# Is the ideal-gas density functional derived in a circle, and why has it no gradient terms?

## Question

I want to describe dilute gold nanoparticles settling in water with classical density functional theory, treating the particles as non-interacting. The free energy functional for that case is

$$F_{\rm id}[\rho]=kT\int\rho(\mathbf r)\left[\ln\big(\rho(\mathbf r)\Lambda^3\big)-1\right]d\mathbf r .$$

The derivation I know inverts the barometric law $\rho=\Lambda^{-3}e^{\beta(\mu-V)}$, and the functional is then minimised to get the barometric law back. I have three questions.

1. Is this circular? Can the functional be found without knowing the equilibrium profile first?
2. Why are there no gradient corrections, and how can the formula hold when a small volume element contains less than one particle on average?
3. How do $\Omega=-kTN$ and the second derivative $kT\,\delta(\mathbf r-\mathbf r')/\rho(\mathbf r)$ follow, and what do they mean for my suspension? Which mass goes into $\Lambda$, and which into the gravitational length?

## Answer

The functional can be derived in two independent ways. The first is a Legendre transform of the grand partition function. The second counts configurations at a prescribed density with no potential present, so that the barometric law comes out as a consequence.

### Premises and statement

The particle centres move in a bounded region $D$ at temperature $T$, with $\beta=1/kT$ and $k$ Boltzmann's constant. Spatial integrals run over $D$. The particles are classical and identical, have mass $m$ and do not interact, so $n$ of them have the energy

$$E_n=\sum_{i=1}^n\left[\frac{p_i^2}{2m}+V(\mathbf r_i)\right].$$

The external potential $V$ is continuous on $D$, boundary included, and the walls enter as that boundary. Density profiles are continuous and strictly positive on the same set. States are counted with the measure $\prod_i d\mathbf r_i\,d\mathbf p_i/(h^{3n}n!)$, where $h$ is Planck's constant. Each momentum integral is a product of three Gaussian integrals and gives

$$\frac1{h^3}\int e^{-\beta p^2/2m}\,d\mathbf p=\frac1{\Lambda^3},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}} .\tag{1}$$

The system exchanges particles with a reservoir of chemical potential $\mu$; a closed container is treated afterwards. Write $u(\mathbf r)=\mu-V(\mathbf r)$, and let $N=\int\rho\,d\mathbf r$ be the mean particle number. The first and second functional derivatives of a functional $G$ are the kernels in the expansion

$$G[\rho+\epsilon\eta]=G[\rho]+\epsilon\int\frac{\delta G}{\delta\rho(\mathbf r)}\eta(\mathbf r)\,d\mathbf r+\frac{\epsilon^2}{2}\iint\frac{\delta^2G}{\delta\rho(\mathbf r)\,\delta\rho(\mathbf r')}\eta(\mathbf r)\eta(\mathbf r')\,d\mathbf r\,d\mathbf r'+\dots$$

There are four things to prove. First, the intrinsic free energy, meaning the Helmholtz free energy without the energy in the external potential, is

$$F_{\rm id}[\rho]=kT\int\rho\left[\ln(\rho\Lambda^3)-1\right]d\mathbf r .\tag{2}$$

Second, the functional $\Omega_V[\rho]=F_{\rm id}[\rho]+\int(V-\mu)\rho\,d\mathbf r$ has the unique minimiser

$$\rho_{\rm eq}(\mathbf r)=\Lambda^{-3}e^{\beta[\mu-V(\mathbf r)]} .\tag{3}$$

Third, with $N$ evaluated for that profile, the minimum value is

$$\Omega_V[\rho_{\rm eq}]=-kTN .\tag{4}$$

Fourth, at any admitted profile,

$$\frac{\delta^2F_{\rm id}}{\delta\rho(\mathbf r)\,\delta\rho(\mathbf r')}=\frac{kT\,\delta(\mathbf r-\mathbf r')}{\rho(\mathbf r)} .\tag{5}$$

### Route 1: Legendre transform of the partition function

**Sum the partition function.** Define the microscopic density $\hat\rho(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i)$. After the momenta are integrated out, a configuration of $n$ particles has the grand canonical weight $\exp(\beta\int u\hat\rho\,d\mathbf r)/(\Lambda^{3n}n!)$. The exponential is a product of one-particle factors, so the $n$ position integrals are equal and separate:

$$\Xi[u]=\sum_{n=0}^\infty\frac1{n!}\left(\int\frac{e^{\beta u}}{\Lambda^3}\,d\mathbf r\right)^n=\exp\left(\int\frac{e^{\beta u}}{\Lambda^3}\,d\mathbf r\right).$$

The equilibrium grand potential, regarded as a functional of $u$, is therefore

$$W[u]=-kT\ln\Xi=-\frac{kT}{\Lambda^3}\int e^{\beta u}\,d\mathbf r .\tag{6}$$

**Find the density.** Differentiating the weight with respect to $u(\mathbf r)$ brings down $\beta\hat\rho(\mathbf r)$. The mean density is thus

$$\rho(\mathbf r)=\langle\hat\rho(\mathbf r)\rangle=-\frac{\delta W}{\delta u(\mathbf r)}=\frac{e^{\beta u(\mathbf r)}}{\Lambda^3} .\tag{7}$$

Comparison of (6) with (7) gives $W=-kTN$.

**Invert.** The exponential maps the real line one-to-one onto the positive numbers. Every admitted profile $\rho$ is consequently the equilibrium density of one and just one field,

$$u_\rho(\mathbf r)=kT\ln\big(\rho(\mathbf r)\Lambda^3\big).\tag{8}$$

This auxiliary field is the one that would hold the trial profile in place. It is distinct from the physical field $\mu-V$ unless the trial profile is the equilibrium one.

**Transform.** Define the intrinsic free energy as

$$F_{\rm id}[\rho]=W[u_\rho]+\int u_\rho\,\rho\,d\mathbf r .\tag{9}$$

To see that this is the intended quantity, let $K$ be the kinetic energy and $P=\exp[-\beta(K-\int u\hat\rho\,d\mathbf r)]/\Xi$ the probability density of the states. The Gibbs entropy $S=-k\langle\ln P\rangle$ obeys $TS=\langle K\rangle-\int u\rho\,d\mathbf r-W$. Hence (9) equals $\langle K\rangle-TS$, which is the free energy with the external energy removed.

Now insert $W[u_\rho]=-kT\int\rho\,d\mathbf r$ and (8) into (9):

$$F_{\rm id}[\rho]=-kT\int\rho\,d\mathbf r+kT\int\rho\ln(\rho\Lambda^3)\,d\mathbf r .$$

This is (2).

**Prove the minimum principle.** At one point of space, with $\rho>0$ fixed, consider the function

$$\psi(u)=\rho u-\frac{kT}{\Lambda^3}e^{\beta u}.$$

Its derivative $\rho-\Lambda^{-3}e^{\beta u}$ vanishes at $u=u_\rho$, and its second derivative $-\beta\Lambda^{-3}e^{\beta u}$ is negative. So $\psi(u)\le\psi(u_\rho)$, with strict inequality for $u\ne u_\rho$. Integrating over $D$, with $u$ now the physical field, gives

$$W[u]+\int u\rho\,d\mathbf r\le F_{\rm id}[\rho],\qquad\text{that is,}\qquad \Omega_V[\rho]\ge W[u].$$

Since the fields are continuous, equality requires $u_\rho=\mu-V$ at every point, and by (8) this is the profile (3). The minimum value is $W[u]=-kTN$, which is (4).

**Find the second derivative.** Vary $\rho$ in (9), and let $\delta u_\rho$ be the accompanying change of the auxiliary field:

$$\delta F_{\rm id}=\int\left(\frac{\delta W}{\delta u}+\rho\right)\delta u_\rho\,d\mathbf r+\int u_\rho\,\delta\rho\,d\mathbf r .$$

The bracket vanishes by (7), so $\delta F_{\rm id}/\delta\rho=u_\rho$. The second derivative is then $\delta u_\rho(\mathbf r)/\delta\rho(\mathbf r')$, the inverse of the response kernel $\delta\rho(\mathbf r)/\delta u(\mathbf r')$. That kernel can be evaluated by differentiating the ensemble average $\langle\hat\rho\rangle$, or by differentiating the last member of (7). The two evaluations give

$$\frac{\delta\rho(\mathbf r)}{\delta u(\mathbf r')}=\beta\big[\langle\hat\rho(\mathbf r)\hat\rho(\mathbf r')\rangle-\rho(\mathbf r)\rho(\mathbf r')\big]=\beta\rho(\mathbf r)\,\delta(\mathbf r-\mathbf r').\tag{10}$$

This kernel multiplies a function by $\beta\rho(\mathbf r)$. Its inverse multiplies by $kT/\rho(\mathbf r)$, which is (5).

Integrating both arguments of (10) over a subvolume shows that the variance of the particle number in it equals the mean number. Integrating them over two disjoint subvolumes shows that their particle numbers are uncorrelated.

### Route 2: counting configurations at a prescribed density

This route starts again from the state measure and (1), with no potential and no reservoir.

**Prescribe the profile.** Divide $D$ into finitely many cells of volumes $v_j$, and let $\rho_j$ be the average of the given profile over cell $j$. The product $\rho_jv_j$ need not be an integer and may be smaller than one. To impose it as a mean occupation, take $M$ copies of the container and fix the total number $n_j$ of particles in cell $j$, summed over all copies.

Choose $n_j$ as the integer nearest to $M\rho_jv_j$, with $M$ large enough that every $n_j\ge1$. The density realised in this way is $\tilde\rho_j=n_j/(Mv_j)$, and it tends to $\rho_j$ as $M\to\infty$. Define the intrinsic free energy of the profile as the free energy per copy of this constrained collection, taking first $M\to\infty$ and then the cell diameters to zero.

**Count.** By (1), a single cell holding $\nu$ particles has the partition function $(v_j/\Lambda^3)^\nu/\nu!$. The $n_j$ particles may be shared among the copies in any way, and the multinomial theorem sums over the possibilities:

$$\sum_{\nu_1+\dots+\nu_M=n_j}\ \prod_{c=1}^M\frac{(v_j/\Lambda^3)^{\nu_c}}{\nu_c!}=\frac1{n_j!}\left(\frac{Mv_j}{\Lambda^3}\right)^{n_j}.$$

Particles in different cells do not interact, so the constrained partition function of the collection is

$$Z_M=\prod_j\frac1{n_j!}\left(\frac{Mv_j}{\Lambda^3}\right)^{n_j}.\tag{11}$$

**Bound the factorial.** Define a remainder $R(n)$ by

$$\ln n!=n\ln n-n+R(n).$$

The logarithm increases, so the sum $\ln n!=\sum_{i=2}^n\ln i$ is at least $\int_1^n\ln t\,dt=n\ln n-n+1$. For the same reason the sum without its last term, $\ln n$, is at most that integral. Therefore

$$1\le R(n)\le1+\ln n\qquad(n\ge1).\tag{12}$$

Take the logarithm of (11) and use $n_j=M\tilde\rho_jv_j$. The free energy per copy is

$$-\frac{kT}{M}\ln Z_M=kT\sum_jv_j\tilde\rho_j\left[\ln(\tilde\rho_j\Lambda^3)-1\right]+\frac{kT}{M}\sum_jR(n_j).\tag{13}$$

**Take the limits.** At fixed cells, $n_j$ grows in proportion to $M$. By (12), each term $R(n_j)/M$ then tends to zero, however small the mean occupation of the cell is. For a cell with a mean occupation of 0.1 particles per copy, the remainder in units of $kT$ and its bound are:

| Copies $M$ | $R(n_j)/M$ | $(1+\ln n_j)/M$ |
|---|---|---|
| 100 | 0.0208 | 0.0330 |
| 10000 | 4.37 × 10⁻⁴ | 7.91 × 10⁻⁴ |
| 1000000 | 6.68 × 10⁻⁶ | 1.25 × 10⁻⁵ |

After $M\to\infty$, the first sum in (13) remains, with $\rho_j$ in place of $\tilde\rho_j$. Now let the largest cell diameter tend to zero. The profile is uniformly continuous, so its cell averages converge uniformly to it, and the sum tends to the integral (2).

This answers your second question. The number that has to be large is the occupation summed over copies, and the mean occupation of one cell is unrestricted. No gradient term appears because (11) is a product over cells, so that its logarithm contains no term linking the densities of two cells. No slow variation of the profile was assumed.

**Add the potential and the reservoir.** Release the constraint on the $n_j$ and let every copy exchange particles with the reservoir. Replace $V$ within each cell by its value $V_j$ at one point of the cell. If $\Delta$ is the largest variation of $V$ within any cell, this changes the free energy per copy by at most $N\Delta$, which vanishes as the cells shrink. A set of occupations has the weight

$$w=Z_M\exp\Big[\beta\sum_jn_j(\mu-V_j)\Big].$$

In the same order of limits as before, (13) gives

$$-\frac{kT}{M}\ln w\ \longrightarrow\ F_{\rm id}[\rho]+\int(V-\mu)\rho\,d\mathbf r=\Omega_V[\rho].$$

Of two profiles, the one with the larger $\Omega_V$ is thus less probable by a factor exponential in $M$. Equilibrium is identified with the most probable profile, which is the minimiser of $\Omega_V$.

**Differentiate.** The integrand $\phi(\rho)=kT\rho[\ln(\rho\Lambda^3)-1]$ has the derivatives $\phi'=kT\ln(\rho\Lambda^3)$ and $\phi''=kT/\rho$. For a continuous perturbation $\eta$, Taylor's theorem gives

$$\Omega_V[\rho+\epsilon\eta]=\Omega_V[\rho]+\epsilon\int\left[kT\ln(\rho\Lambda^3)+V-\mu\right]\eta\,d\mathbf r+\frac{\epsilon^2}{2}\int\frac{kT}{\rho}\,\eta^2\,d\mathbf r+O(\epsilon^3).\tag{14}$$

The linear term vanishes for all $\eta$ when its bracket is zero, and solving that condition for $\rho$ gives the barometric law (3). The quadratic term is the double integral of $\eta(\mathbf r)\eta(\mathbf r')$ against $kT\,\delta(\mathbf r-\mathbf r')/\rho(\mathbf r)$. Since $\Omega_V$ and $F_{\rm id}$ differ by a term linear in $\rho$, this proves (5).

**Show that the minimum is global.** Use (3) to write $V-\mu=-kT\ln(\rho_{\rm eq}\Lambda^3)$. Then

$$\Omega_V[\rho]=kT\int\rho\left[\ln\frac{\rho}{\rho_{\rm eq}}-1\right]d\mathbf r .$$

At $\rho=\rho_{\rm eq}$ the logarithm vanishes, leaving $-kTN$, which is (4). Subtracting this value gives

$$\Omega_V[\rho]-\Omega_V[\rho_{\rm eq}]=kT\int\rho_{\rm eq}\,(s\ln s-s+1)\,d\mathbf r,\qquad s=\frac{\rho}{\rho_{\rm eq}} .\tag{15}$$

The function $s\ln s-s+1$ vanishes at $s=1$ and has the derivative $\ln s$, which is negative below that point and positive above it. The integral is therefore positive for every other profile, and the minimum is global and unique.

**Recover the fluctuations.** At fixed cells and large $M$, the quadratic term of (14) makes the weight near its maximum a Gaussian in the deviations $\delta\rho_j$ from the equilibrium densities $\rho_j$:

$$w\propto\exp\Big[-M\sum_j\frac{v_j\,(\delta\rho_j)^2}{2\rho_j}\Big].$$

The copy average $n_j/M$ thus has the variance $\rho_jv_j/M$. It is the mean of $M$ independent occupations, so the occupation in a single copy has the variance $\rho_jv_j$. This agrees with the result that Route 1 drew from (10).

### What each route assumes

**Both routes** use classical phase space with the factor $1/(h^{3n}n!)$, a single temperature, no interactions, a bounded region, a continuous potential and positive continuous profiles. Neither uses a result of the other.

**Route 1** takes the grand canonical distribution in an arbitrary external field as its starting point, and defines the free energy of a profile through the field that produces it. It needs that field to exist and to be unique, which (8) establishes. The absence of interactions enters when the $n$-particle integral becomes a power of a one-particle integral. No cells and no large particle numbers are required.

In this route the barometric law (7) precedes the functional, so recovering it by minimisation is no second proof of it. The new content of the minimum principle is the inequality $\Omega_V[\rho]\ge W[u]$ for all other profiles.

**Route 2** defines the free energy of a profile through a constraint on many copies, and identifies equilibrium with the most probable profile. It needs $M$ to be large compared with the number of cells, because by (12) the remainder in (13) is at least $kT/M$ times that number. The absence of interactions enters in the single-cell partition function and in the product (11). No relation between density and potential is used to reach (2), so the argument from the functional to the barometric law contains no circle.

**Both routes let the particle number of one container fluctuate.** For a closed container with a fixed integer $N\ge1$, the partition function and density are instead

$$Z_N=\frac{q^N}{N!},\qquad q=\int\frac{e^{-\beta V}}{\Lambda^3}\,d\mathbf r,\qquad\rho=\frac{Ne^{-\beta V}}{q\Lambda^3} .$$

The last relation gives $V=-kT\ln(\rho\Lambda^3q/N)$. When the external energy is subtracted from $-kT\ln Z_N$, the terms in $\ln q$ cancel:

$$-kT\ln Z_N-\int V\rho\,d\mathbf r=kT\left[\ln N!-N\ln N+\int\rho\ln(\rho\Lambda^3)\,d\mathbf r\right]=F_{\rm id}[\rho]+kT\,R(N).\tag{16}$$

The extra term is the same for all profiles with that $N$. The minimiser is therefore still (3), with $\mu$ now a Lagrange multiplier fixed by the normalisation.

### The settling suspension

**Potential and gravitational length.** Model the particles as non-interacting spheres of radius $a$, volume $v_p=4\pi a^3/3$ and mass density $d_p$. Model the water as a structureless incompressible background of mass density $d_w$ that fixes the temperature. Let $z$ be the height of a particle centre above its lowest accessible position, and $g$ the gravitational acceleration.

The liquid is taken to add to each particle's energy a constant plus the displacement work $v_p\,p_w(z)$, where $p_w(z)=p_w(0)-d_wgz$ is the hydrostatic pressure. Adding the gravitational energy $d_pv_pgz$ and absorbing the constants into $\mu$ gives

$$V(z)=m_bgz,\qquad m_b=(d_p-d_w)\,v_p .$$

For $d_p>d_w$, equation (3) becomes

$$\rho(z)=\rho_0\,e^{-z/\ell},\qquad\ell=\frac{kT}{m_bg} .\tag{17}$$

The gravitational length $\ell$ contains the buoyant mass $m_b$, whereas $\Lambda$ contains the mass in the kinetic energy, here $m=d_pv_p$. Replacing $\Lambda$ by another constant $\Lambda'$ adds $3kTN\ln(\Lambda'/\Lambda)$ to $F_{\rm id}$. Adding $3kT\ln(\Lambda'/\Lambda)$ to $\mu$ cancels this term in $\Omega_V$, so the profile at a given $N$ does not depend on the mass in $\Lambda$.

**Normalisation.** Let the accessible column have height $L$ and cross-section $A$, and write $\bar\rho=N/(AL)$ and $x=L/\ell$. Integrating (17) over the column gives

$$\rho_0=\bar\rho\,\frac{x}{1-e^{-x}},\qquad\mu=kT\ln(\rho_0\Lambda^3).\tag{18}$$

**Free energy of settling.** Take the uniform profile $\bar\rho$ as the trial profile in (15). It has the same $N$ as the equilibrium profile, so the terms $-s+1$ integrate to zero and $\mu N$ drops out of the difference. The free energy, gravitational energy included, therefore falls on settling by

$$\Delta F=NkT\left[\ln\frac{1-e^{-x}}{x}+\frac x2\right]=NkT\ln\frac{\sinh(x/2)}{x/2} .\tag{19}$$

**Numbers for a model suspension.** To represent gold in water, take the assumed round densities $d_p=$ 19000 kg/m³ and $d_w=$ 1000 kg/m³, and the three assumed radii in the table. The results are those of this model. The conditions are $T=$ 293 K, $g=$ 9.81 m/s² and $L=$ 20 mm.

| $a$ (nm) | $m_b$ (kg) | $\ell$ (mm) | $\rho(L)/\rho_0$ | $\Delta F/NkT$ |
|---|---|---|---|---|
| 5 | 9.42 × 10⁻²¹ | 43.8 | 0.633 | 0.00869 |
| 10 | 7.54 × 10⁻²⁰ | 5.47 | 0.0258 | 0.506 |
| 20 | 6.03 × 10⁻¹⁹ | 0.684 | 1.97 × 10⁻¹³ | 11.3 |

Since $\ell\propto a^{-3}$, doubling the radius divides the gravitational length by 8. The length exceeds the column height for the smallest spheres and is less than a twentieth of it for the largest.

How strongly do spheres of each size settle in this column? The plot shows the minimising profile (17), divided by its value at the bottom, for the three radii at $T=$ 293 K and $L=$ 20 mm. The density of the 5 nm spheres is still 0.633 of its bottom value at the top, whereas that of the 10 nm spheres has fallen to $1/e$ at $z=\ell=$ 5.47 mm and that of the 20 nm spheres already at 0.684 mm.

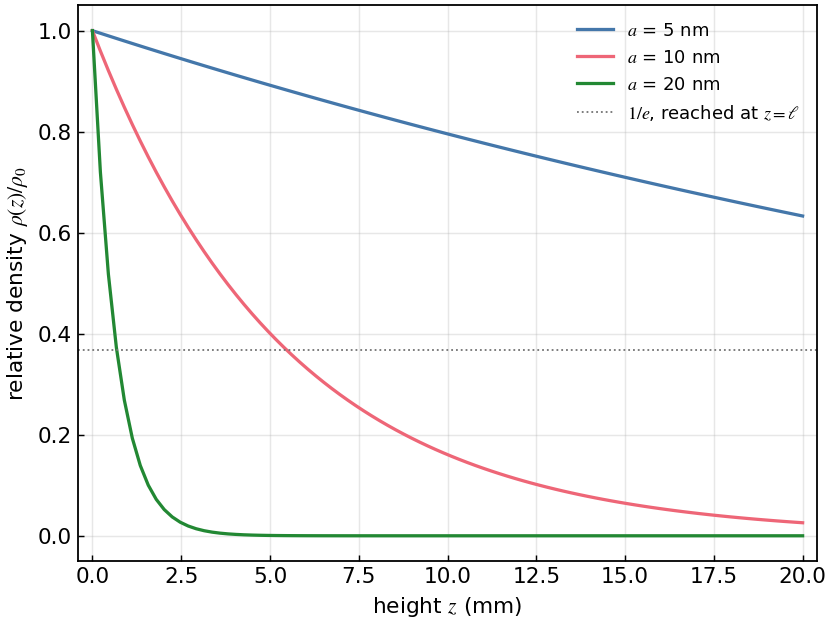

Now take the radius 10 nm, with $A=$ 1 cm² and $\bar\rho=$ 1.0 × 10¹⁰ cm⁻³, so that $N=$ 2.0 × 10¹⁰. Equation (18) gives $\rho_0=$ 3.75 × 10¹⁰ cm⁻³, which is a volume fraction $v_p\rho_0=$ 1.57 × 10⁻⁷ at the bottom. With $\Lambda=$ 1.47 × 10⁻¹⁴ m, the chemical potential is $\mu/kT=$ −57.4. By (12), the closed-container term in (16) is at most 1.2 × 10⁻⁹ $kT$ per particle.

**The meaning of $\Omega=-kTN$.** For this column the minimum of the functional is −8.09 × 10⁻¹¹ J. Differentiate (6) at fixed $\mu$ with respect to the position of the top or bottom wall. The pressures that the particles exert on these walls come out as $kT\rho(L)$ and $kT\rho(0)$, and differentiating $-kT\ln Z_N$ at fixed $N$ gives the same expressions.

With the local osmotic pressure defined as $\Pi(z)=kT\rho(z)$, equation (4) reads $\Omega=-A\int_0^L\Pi\,dz$. Equation (17) gives $d\Pi/dz=-m_bg\rho$, and hence

$$\Pi(0)-\Pi(L)=\frac{m_bgN}{A} .$$

The difference of the wall pressures carries the buoyant weight of the particles per unit area, which here is 1.48 × 10⁻⁴ Pa.

**The meaning of the second derivative.** By (14), a small change $\delta\rho$ of the equilibrium profile costs $\tfrac12kT\int(\delta\rho)^2/\rho\,d\mathbf r$ to second order, and by (10) the inverse of this stiffness sets the number fluctuations. A cubic observation volume of side $b$ resting on $z=0$ holds on average

$$\bar n=\rho_0b^2\ell\left(1-e^{-b/\ell}\right)$$

particles. In the open system the variance is $\bar n$. In the closed column each of the $N$ particles lies in the cube independently with probability $\bar n/N$, so the count is binomial, with variance $\bar n(1-\bar n/N)$. For $b=$ 0.01 mm the mean count is 37.5, the two variances differ by the fraction $\bar n/N=$ 1.9 × 10⁻⁹, and the relative root-mean-square fluctuation in the open system is $\bar n^{-1/2}=$ 0.163.